\section{The instanton rate from the flux correlation function}

\subsection{Premises}

Consider a system with $f=n+1$ Cartesian coordinates $x$, scaled so that all have the same mass $m$, and the Hamiltonian $\hat H=\hat p^2/2m+V(x)$ with a smooth real potential. A barrier in $V$ separates reactants from products. We place a dividing plane in the barrier region and choose the axes so that $x=(q,Q)$, where $q$ is the distance from the plane, positive on the product side, and $Q$ holds the $n$ coordinates within it. The plane need not be perpendicular to any path introduced below. The temperature enters through the time $\tau=\beta\hbar=\hbar/k_BT$. The premises are the following.

\begin{enumerate}
\item The reactants are in thermal equilibrium, with partition function $Z_r$. Flux that leaves the barrier region does not return, so that both sides act as open channels.
\item We take $\hbar\to0$ at fixed $\tau$. Propagators are given their van Vleck form, integrals are done by steepest descent, and the rate is the sum of the contributions of the stationary points, each with its prefactor taken at lowest order in $\hbar$.
\item The propagators are dominated by \emph{arcs}: paths that leave the plane and return to it without crossing it in between, and that are nondegenerate minima of the action at fixed ends and duration.
\item One periodic orbit of period $\tau$ in the inverted potential $-V$ contributes. It runs back and forth along a single curve between two turning points and crosses the plane once in each direction, with normal speed $v>0$.
\end{enumerate}
Conditions on second derivatives of the action and on the stability of the orbit are added where these quantities are defined.

\subsection{The flux correlation function}

Under the first premise the rate constant $k$ obeys the Miller--Schwartz--Tromp formula
\begin{equation}
kZ_r=\frac12\int_{-\infty}^{\infty}c(t)\,dt,\qquad
c(t)=\mathrm{Tr}\left[\hat F e^{-\tau_1\hat H/\hbar}\hat F e^{-\tau_2\hat H/\hbar}\right],
\label{eq:mst}
\end{equation}
with the complex times $\tau_1=\sigma+it$ and $\tau_2=\tau-\tau_1$, where $0<\sigma<\tau$, and the flux operator $\hat F=[\hat p_q\,\delta(\hat q)+\delta(\hat q)\,\hat p_q]/2m$. Take real eigenfunctions $\phi_a$ of $\hat H$ with energies $E_a$, and let sums over them stand for integrals over the continuum. Then
\begin{equation}
c(t)=\sum_{a,b}e^{-(\tau_1E_a+\tau_2E_b)/\hbar}\,|F_{ba}|^2,\qquad
F_{ba}=\frac{\hbar}{2im}\int dQ\,\bigl(\phi_b\,\partial_q\phi_a-\phi_a\,\partial_q\phi_b\bigr)_{q=0}.
\label{eq:spectral}
\end{equation}
The integral over $t$ produces $2\pi\hbar\,\delta(E_a-E_b)$, which turns the exponential into $e^{-\beta E_a}$. The rate is therefore independent of $\sigma$, and we may choose $\sigma$ so that the contour passes through a stationary point.

Write $|F_{ba}|^2$ as a double integral over two points $x'=(0,Q')$ and $x''=(0,Q'')$ of the plane. The sums over $a$ and $b$ then form the propagators
\begin{equation}
K_i(x',x'')=\sum_a\phi_a(x')\,\phi_a(x'')\,e^{-\tau_iE_a/\hbar},\qquad i=1,2,
\end{equation}
which are symmetric in their two arguments. With $\partial'=\partial/\partial q'$ and $\partial''=\partial/\partial q''$, the four terms of the product give
\begin{equation}
c(t)=\frac{\hbar^2}{4m^2}\iint dQ'\,dQ''\,\bigl[K_2\,\partial'\partial''K_1+K_1\,\partial'\partial''K_2-\partial'K_1\,\partial''K_2-\partial''K_1\,\partial'K_2\bigr].
\label{eq:cff}
\end{equation}

\subsection{Semiclassical propagators}

For real $\tau_i$, a path $x(s)$ in imaginary time $s$ has the action
\begin{equation}
S_i=\int_0^{\tau_i}\left[\tfrac12m\dot x^2+V(x)\right]ds,
\end{equation}
where the dot means $d/ds$. Stationary paths obey $m\ddot x=\nabla V$, which is Newton's equation in the potential $-V$. They conserve the energy $E=V-\tfrac12m\dot x^2$, so that $E\le V$ along the path. With $p=m\dot x$, the derivatives of the action with respect to the initial point, the final point and the duration are
\begin{equation}
\frac{\partial S_i}{\partial x_{\rm in}}=-p_{\rm in},\qquad
\frac{\partial S_i}{\partial x_{\rm out}}=p_{\rm out},\qquad
\frac{\partial S_i}{\partial\tau_i}=E_i .
\label{eq:dS}
\end{equation}
Each arc contributes to the propagator the van Vleck term
\begin{equation}
K_i\simeq(2\pi\hbar)^{-f/2}\,\Delta_i^{1/2}\,e^{-S_i/\hbar},\qquad
\Delta_i=\det\left(-\frac{\partial^2S_i}{\partial x'\,\partial x''}\right),
\label{eq:vv}
\end{equation}
with $\Delta_i>0$ because the arc is a minimum. For complex $\tau_i$ this expression is continued analytically.

Since the propagators are symmetric, we may let arc 1 run from $x'$ to $x''$ and arc 2 from $x''$ back to $x'$. At lowest order in $\hbar$ the derivatives in Eq.~\eqref{eq:cff} act on the exponentials, and the bracket becomes
\begin{equation}
\frac{K_1K_2}{\hbar^2}\,(\partial'S_1-\partial'S_2)(\partial''S_1-\partial''S_2)
=-\frac{K_1K_2}{\hbar^2}\,(p_{1q}'+p_{2q}')(p_{1q}''+p_{2q}'').
\label{eq:flux}
\end{equation}
Here $p_{iq}'$ and $p_{iq}''$ are the normal momenta of arc $i$ at $x'$ and $x''$, and Eq.~\eqref{eq:dS} has been used. The exponent of the product $K_1K_2$ is $-\Sigma/\hbar$, where
\begin{equation}
\Sigma(z,\tau_1)=S_1(z,\tau_1)+S_2(z,\tau-\tau_1),\qquad z=(Q',Q'').
\end{equation}

\subsection{The stationary points}

The remaining integrals run over the $2n$ components of $z$ and over the time. Let $P$ denote the momentum along the plane. By Eq.~\eqref{eq:dS}, $\Sigma$ is stationary when
\begin{equation}
\frac{\partial\Sigma}{\partial Q'}=P_2'-P_1'=0,\qquad
\frac{\partial\Sigma}{\partial Q''}=P_1''-P_2''=0,\qquad
\frac{\partial\Sigma}{\partial\tau_1}=E_1-E_2=0 .
\label{eq:stat}
\end{equation}
At each junction the two arcs thus have the same position, tangential momentum and energy. Since $p_q^2=2m(V-E)-P^2$, their normal momenta are equal in magnitude. The signs depend on the sides on which the arcs lie.

If both arcs lie on the same side, one arrives at a junction moving toward the other side and the second departs moving back. The normal momenta are then opposite, the factor \eqref{eq:flux} vanishes, and by the second premise the pair contributes nothing.

If the arcs lie on opposite sides, the normal momenta are equal. Position and momentum are then continuous at both junctions, and the arcs join smoothly into a periodic orbit of period $\tau_1+\tau_2=\tau$. This orbit is the \emph{instanton}, and we call its action $S$. By the fourth premise it passes through the same point of the plane twice, with opposite velocities. Hence $\dot q'\dot q''=-v^2$, and the factor \eqref{eq:flux} equals $4m^2v^2K_1K_2/\hbar^2$.

There are two such terms, since either arc may be the one on the reactant side. They are mapped onto each other by $\tau_1\leftrightarrow\tau_2$, so their time integrals are equal, and their sum cancels the factor $\tfrac12$ in Eq.~\eqref{eq:mst}. With arc 1 on the reactant side,
\begin{equation}
kZ_r\simeq\frac{v^2\,(\Delta_1\Delta_2)^{1/2}}{(2\pi\hbar)^{f}}\int dt\int d^{2n}z\;e^{-\Sigma/\hbar},
\label{eq:pair}
\end{equation}
where the prefactor is evaluated on the instanton.

\subsection{The Gaussian integrals}

We shall repeatedly use one property of Hessian matrices. Let $g(y,\eta)$ be made stationary in the variables $y$, and call the result $\bar g(\eta)$. With subscripts denoting partial derivatives, differentiation of $g_y=0$ gives $dy/d\eta=-g_{yy}^{-1}g_{y\eta}$, so that $\bar g_{\eta\eta}=g_{\eta\eta}-g_{\eta y}g_{yy}^{-1}g_{y\eta}$. This is the Schur complement of $g_{yy}$, and therefore
\begin{equation}
\det\mathrm{Hess}\,g=\det g_{yy}\;\det\mathrm{Hess}\,\bar g .
\label{eq:schur}
\end{equation}

Let $\bar\Sigma(\tau_1)$ be $\Sigma$ made stationary in $z$. We require that at the instanton
\begin{equation}
\Sigma_{zz}\ \text{is positive definite},\qquad \frac{d^2\bar\Sigma}{d\tau_1^2}<0 .
\label{eq:cond}
\end{equation}
The integral over $z$ then gives $(2\pi\hbar)^n(\det\Sigma_{zz})^{-1/2}e^{-\bar\Sigma/\hbar}$. Choose $\sigma$ equal to the duration of the reactant arc of the instanton. Because $\tau_1-\sigma=it$,
\begin{equation}
\bar\Sigma=S-\frac12\,\frac{d^2\bar\Sigma}{d\tau_1^2}\,t^2+\dots
\end{equation}
A maximum along real $\tau_1$ is thus a minimum along real $t$, and the time integral gives the real factor $(2\pi\hbar)^{1/2}(-d^2\bar\Sigma/d\tau_1^2)^{-1/2}$. The powers of $2\pi\hbar$ add to $-f+n+\tfrac12=-\tfrac12$. Combining the two Gaussian factors by Eq.~\eqref{eq:schur}, we obtain
\begin{equation}
kZ_r\simeq(2\pi\hbar)^{-1/2}\,v^2\left(\frac{\Delta_1\Delta_2}{-\det\mathrm{Hess}\,\Sigma}\right)^{1/2}e^{-S/\hbar},
\label{eq:sd}
\end{equation}
with the Hessian taken in the $2n+1$ variables $(z,\tau_1)$. The speed and the three determinants each refer to the dividing plane. The next three steps remove this reference.

\subsection{The van Vleck determinants at fixed energy}

Pass from duration to energy by the Legendre transformation
\begin{equation}
W_i(x',x'',E_i)=S_i-E_i\tau_i=\int p\cdot dx,\qquad
\frac{\partial W_i}{\partial E_i}=-\tau_i,\qquad
w_i\equiv\frac{\partial^2W_i}{\partial E_i^2}=-\frac{\partial\tau_i}{\partial E_i},
\end{equation}
and require $w_i$ to be finite and nonzero. Consider arc 1 and drop its label for the moment. The action $S=W+E\tau_1$ is stationary in $E$, so the Schur complement gives
\begin{equation}
-S_{x'x''}=-W_{x'x''}+W_{x'E}\,W_{Ex''}/w .
\label{eq:mixed}
\end{equation}
At the two ends $W$ obeys the Hamilton--Jacobi equations $|W_{x'}|^2/2m=V(x')-E$ and $|W_{x''}|^2/2m=V(x'')-E$, with $W_{x'}=-m\dot x'$ and $W_{x''}=m\dot x''$. Differentiating each with respect to the opposite end and to the energy yields
\begin{equation}
\dot x'^{\,T}W_{x'x''}=0,\qquad W_{x'x''}\,\dot x''=0,\qquad
\dot x'\cdot W_{x'E}=1,\qquad \dot x''\cdot W_{x''E}=-1 .
\end{equation}
In the matrix \eqref{eq:mixed}, replace the first row by the combination of rows with coefficients $\dot x'$, and then the first column by the combination of columns with coefficients $\dot x''$. This multiplies the determinant by $\dot q'\dot q''$, so that
\begin{equation}
\dot q'\dot q''\,\Delta=\det\begin{pmatrix}-1/w & W_{EQ''}/w\\ -W_{Q'E}/w & -W_{Q'Q''}+W_{Q'E}W_{EQ''}/w\end{pmatrix}
=-\frac1w\det(-W_{Q'Q''}).
\end{equation}
The last equality follows on subtracting $W_{Q'E}$ times the first row from the other rows. The same steps apply to arc 2 with the ends exchanged. Since $\dot q'\dot q''=-v^2$,
\begin{equation}
\Delta_i=\frac{D_i}{v^2w_i},\qquad D_i=\det\left(-\frac{\partial^2W_i}{\partial Q'\,\partial Q''}\right).
\label{eq:delta}
\end{equation}

\subsection{The Hessian of the joined arcs}

Introduce the function
\begin{equation}
\Phi(z,\tau_1,E_1,E_2)=W_1(z,E_1)+W_2(z,E_2)+E_1\tau_1+E_2(\tau-\tau_1),
\end{equation}
and evaluate its Hessian determinant in two ways. First, making $\Phi$ stationary in $E_1$ and $E_2$ returns $\Sigma$, so Eq.~\eqref{eq:schur} gives
\begin{equation}
\det\mathrm{Hess}\,\Phi=w_1w_2\,\det\mathrm{Hess}\,\Sigma .
\end{equation}
Second, substitute $E_1=E+\epsilon$ and $E_2=E$, a linear change of variables with Jacobian of unit magnitude. The time $\tau_1$ then appears in the single term $\epsilon\tau_1$. Its row and its column in the Hessian each contain one nonzero entry, equal to 1, in the position of $\epsilon$. Expanding along this row and column removes both variables and leaves a minus sign:
\begin{equation}
\det\mathrm{Hess}\,\Phi=-\det\mathrm{Hess}\,\mathcal W,\qquad
\mathcal W(z,E)=W_1(z,E)+W_2(z,E).
\end{equation}
Making $\mathcal W$ stationary in $z$ joins the arcs smoothly at energy $E$. The result is the abbreviated action $W(E)=\oint p\cdot dx$ of the periodic orbit with that energy. One more use of Eq.~\eqref{eq:schur} gives
\begin{equation}
-\det\mathrm{Hess}\,\Sigma=\frac{\det\mathcal W_{zz}}{w_1w_2}\,\frac{d^2W}{dE^2}.
\label{eq:hess}
\end{equation}
When Eqs.~\eqref{eq:delta} and \eqref{eq:hess} are inserted in Eq.~\eqref{eq:sd}, the speed $v$ and both $w_i$ cancel:
\begin{equation}
kZ_r\simeq(2\pi\hbar)^{-1/2}\left(\frac{D_1D_2}{\det\mathcal W_{zz}\;d^2W/dE^2}\right)^{1/2}e^{-S/\hbar}.
\label{eq:reduced}
\end{equation}

\subsection{The transverse factor}

At fixed energy, a trajectory near the instanton is specified by its displacements $(\delta Q,\delta P)$ at a crossing of the plane. For arc $i$, let $A_i$, $B_i$ and $C_i$ be the $n\times n$ matrices of second derivatives of $W_i$ with respect to $(Q_{\rm in},Q_{\rm in})$, $(Q_{\rm in},Q_{\rm out})$ and $(Q_{\rm out},Q_{\rm out})$. Then $D_i=\det(-B_i)$ and
\begin{equation}
\delta P_{\rm in}=-A_i\,\delta Q_{\rm in}-B_i\,\delta Q_{\rm out},\qquad
\delta P_{\rm out}=B_i^T\delta Q_{\rm in}+C_i\,\delta Q_{\rm out}.
\end{equation}
Following both arcs in turn defines a linear map of $(\delta Q,\delta P)$ over one period, the $2n\times2n$ monodromy matrix $M$.

An eigenvector of $M$ with eigenvalue $\lambda$ has the successive displacements $\delta Q'$, $\delta Q''$ and $\lambda\,\delta Q'$. Its final momentum is $\lambda$ times its initial momentum, and its momentum is continuous at $x''$. These two conditions read
\begin{equation}
N(\lambda)\begin{pmatrix}\delta Q'\\ \delta Q''\end{pmatrix}=0,\qquad
N(\lambda)=\begin{pmatrix}A_1+C_2 & B_1+B_2^T/\lambda\\ B_1^T+\lambda B_2 & C_1+A_2\end{pmatrix}.
\end{equation}
The eigenvalues of $M$ are therefore the zeros of $\det N(\lambda)$. Because $N(1/\lambda)=N(\lambda)^T$, they come in pairs $e^{\pm u_j}$, $j=1,\dots,n$. We require the stability exponents $u_j$ to be real and positive.

The function $\lambda^n\det N(\lambda)$ is a polynomial of degree $2n$. Dividing the lower block row of $N$ by $\lambda$ and letting $\lambda\to\infty$ shows that its leading coefficient is $(-1)^n\det B_1\det B_2=(-1)^nD_1D_2$. Hence
\begin{equation}
\lambda^n\det N(\lambda)=(-1)^nD_1D_2\prod_{j=1}^n(\lambda-e^{u_j})(\lambda-e^{-u_j}),
\end{equation}
where coinciding eigenvalues are covered by continuity. Now $N(1)=\mathcal W_{zz}$, and $(1-e^{u})(1-e^{-u})=-4\sinh^2(u/2)$. Setting $\lambda=1$ gives
\begin{equation}
\left(\frac{D_1D_2}{\det\mathcal W_{zz}}\right)^{1/2}=\prod_{j=1}^n\frac{1}{2\sinh(u_j/2)}\equiv Z_\perp .
\label{eq:zperp}
\end{equation}
This is the partition function of $n$ harmonic oscillators with frequencies $u_j/\tau$.

\subsection{The instanton rate}

Along the family of periodic orbits, $dW/dE=-\tau$ and $S(\tau)=W+E\tau$. It follows that $dS/d\tau=E$ and
\begin{equation}
\frac{d^2S}{d\tau^2}=\frac{dE}{d\tau}=-\left(\frac{d^2W}{dE^2}\right)^{-1}.
\label{eq:curv}
\end{equation}
The radicand in Eq.~\eqref{eq:reduced} equals that in Eq.~\eqref{eq:sd} times $v^4$ and is positive. With Eq.~\eqref{eq:zperp} this implies $d^2W/dE^2>0$, so the energy of the orbit falls as its period grows. The rate becomes
\begin{equation}
kZ_r\simeq\frac{1}{\sqrt{2\pi\hbar}}\left(-\frac{d^2S}{d\tau^2}\right)^{1/2}Z_\perp\,e^{-S/\hbar},\qquad \tau=\beta\hbar .
\label{eq:rate}
\end{equation}
The derivative here is taken with respect to the full period. It differs from the derivative in Eq.~\eqref{eq:cond}, which shifts time from one arc to the other at fixed period.

The function $S(\tau)$ belongs to the periodic orbits themselves. The monodromy matrices on two different planes are related by a similarity transformation, namely the linearised motion from one plane to the other, so they have the same exponents $u_j$. Equation~\eqref{eq:rate} therefore gives the same rate for every position and orientation of the plane that satisfies the premises and the stated conditions. It has been obtained from the real integral \eqref{eq:mst}, without postulating a relation between the rate and the imaginary part of a free energy.

\subsection{Illustration: hydrogen on Pt(111)}

Consider a model of a hydrogen atom, of mass $m=1.008$~amu, that hops from an fcc hollow site to one neighbouring hcp site on the (111) face of a platinum contact. We assume a rigid substrate, two sites of equal depth that absorb the flux reaching them, and the potential
\begin{equation}
V=V_0\cos^2\theta+\tfrac12m\sum_{j=1}^{2}\Omega_j^2Q_j^2,\qquad \theta=\frac{\pi\xi}{d},\qquad |\xi|\le\frac d2 .
\end{equation}
The coordinate $\xi$ runs from the fcc site at $-d/2$ to the hcp site at $d/2$. The barrier $V_0=80$~meV, the distance $d=0.16$~nm and the constancy of the transverse frequencies $\Omega_j$ are assumed, so the results are those of the model. The curvature along $\xi$ is $m\omega^2$ in the wells and $-m\omega^2$ at the top, with $\omega=(\pi/d)\sqrt{2V_0/m}$, which gives $\hbar\omega=50.6$~meV.

The instanton lies on the line $Q=0$ and obeys $\dot\theta^2=\omega^2(\kappa-\sin^2\theta)$, where $\kappa=1-E/V_0$. The substitution $\sin\theta=\sqrt\kappa\,\sin\varphi$ leads to the complete elliptic integrals $\mathbf K(\kappa)$ and $\mathbf E(\kappa)$, the integrals of $(1-\kappa\sin^2\varphi)^{-1/2}$ and $(1-\kappa\sin^2\varphi)^{1/2}$ from $0$ to $\pi/2$:
\begin{equation}
\tau=\frac{4\mathbf K}{\omega},\qquad
W=\frac{8V_0}{\omega}\bigl[\mathbf E-(1-\kappa)\mathbf K\bigr],\qquad
\frac{d^2W}{dE^2}=\frac{2}{\omega V_0}\,\frac{\mathbf E-(1-\kappa)\mathbf K}{\kappa(1-\kappa)} .
\end{equation}
Since $\mathbf K$ increases from $\pi/2$ at $\kappa=0$, the orbit exists below the crossover temperature $T_c=\hbar\omega/2\pi k_B=93.4$~K.

The transverse motion is harmonic, so $u_j=\Omega_j\tau$. At lowest order in $\hbar$ the reactant partition function is that of the harmonic well, $Z_r=Z_\perp/[2\sinh(\omega\tau/2)]$. The frequencies $\Omega_j$ cancel, and
\begin{equation}
k=\frac{2\sinh(\omega\tau/2)}{\sqrt{2\pi\hbar}}\left(-\frac{d^2S}{d\tau^2}\right)^{1/2}e^{-S/\hbar}.
\end{equation}

At $T=75$~K the period is $\tau=102$~fs. Solving $\omega\tau=4\mathbf K(\kappa)$ gives $\kappa=0.606$, so the orbit has the energy $E=31.5$~meV. Its actions are $W/\hbar=6.64$ and $S/\hbar=11.51$, and $-d^2S/d\tau^2=1.40$~meV/fs. The rate constant of the hop is
\begin{equation}
k=9.19\ \mathrm{ns}^{-1}.
\end{equation}
Transition-state theory with the same quantised vibrations and classical passage over the barrier, $k_{\rm TST}Z_r=Z_\perp e^{-\beta V_0}/2\pi\tau$, gives $0.329\ \mathrm{ns}^{-1}$. The instanton rate is larger by a factor of $28$.

Finally, put the dividing plane at $\xi=\xi_0$, with $\theta_0=\pi\xi_0/d$. The durations of the arcs, and their derivatives $w_i=-\partial\tau_i/\partial E$ at fixed $\theta_0$, are
\begin{equation}
\tau_{1,2}=\frac{2\mathbf K}{\omega}\pm\frac2\omega\int_0^{\theta_0}\frac{d\theta}{(\kappa-\sin^2\theta)^{1/2}},\qquad
w_{1,2}=\frac12\frac{d^2W}{dE^2}\mp\frac{1}{\omega V_0}\int_0^{\theta_0}\frac{d\theta}{(\kappa-\sin^2\theta)^{3/2}} .
\end{equation}
The harmonic transverse motion makes $D_i$ positive and $\Sigma_{zz}=\mathcal W_{zz}$ positive definite, while $-d^2\bar\Sigma/d\tau_1^2=1/w_1+1/w_2$. Along $\xi$ the velocity solves the linearised equation of motion and has one zero on each arc. Sturm's separation theorem then allows at most one conjugate point, which $\Delta_i>0$ excludes. The arcs are therefore minima, and Eq.~\eqref{eq:cond} holds, when $w_1$ and $w_2$ are both positive. Equation~\eqref{eq:sd} takes the form
\begin{equation}
k=\frac{2\sinh(\omega\tau/2)}{\sqrt{2\pi\hbar}}\,(w_1w_2)^{-1/2}\left(\frac1{w_1}+\frac1{w_2}\right)^{-1/2}e^{-S/\hbar},
\end{equation}
and gives the following values for three planes.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\xi_0/d$ & $\tau_1$ (fs) & $w_1$ (fs/meV) & $w_2$ (fs/meV) & $-d^2\bar\Sigma/d\tau_1^2$ (meV/fs) & $k$ (ns$^{-1}$)\\
\hline
0 & 50.9 & 0.358 & 0.358 & 5.59 & 9.19\\
0.1 & 61.7 & 0.240 & 0.476 & 6.28 & 9.19\\
0.15 & 67.8 & 0.156 & 0.559 & 8.18 & 9.19\\
\hline
\end{tabular}
\end{center}

Moving the plane changes the division of the period between the arcs and the width of the time integral. The rate stays the same, because these factors combine into $w_1+w_2=d^2W/dE^2$, a property of the whole orbit.

The position $\xi_0/d$ of the plane is varied continuously in the figure, which shows $w_1$, $w_2$ and their sum at $T=75$~K. As the plane moves from the top of the barrier toward the product side, $w_2$ rises by as much as $w_1$ falls, so the sum stays at $0.715$~fs/meV and the rate is unchanged. At the right edge $w_1$ approaches zero, beyond which the reactant arc would cease to be a minimum of the action.

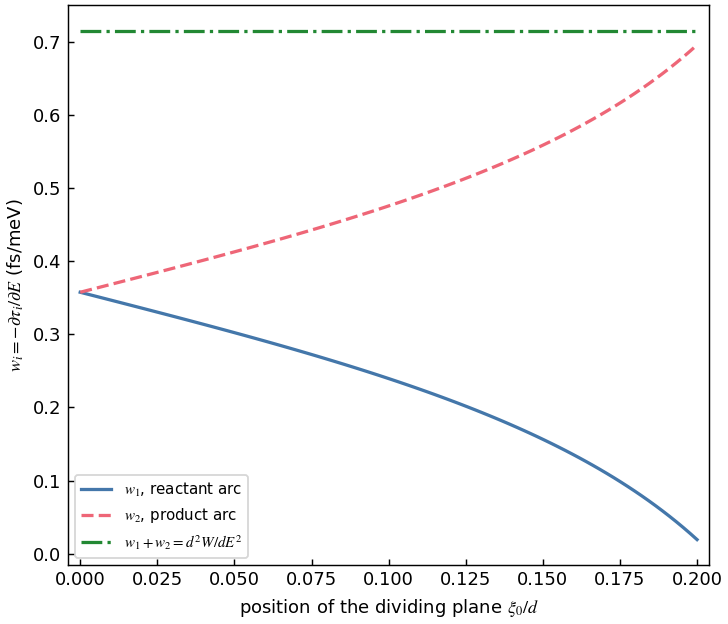

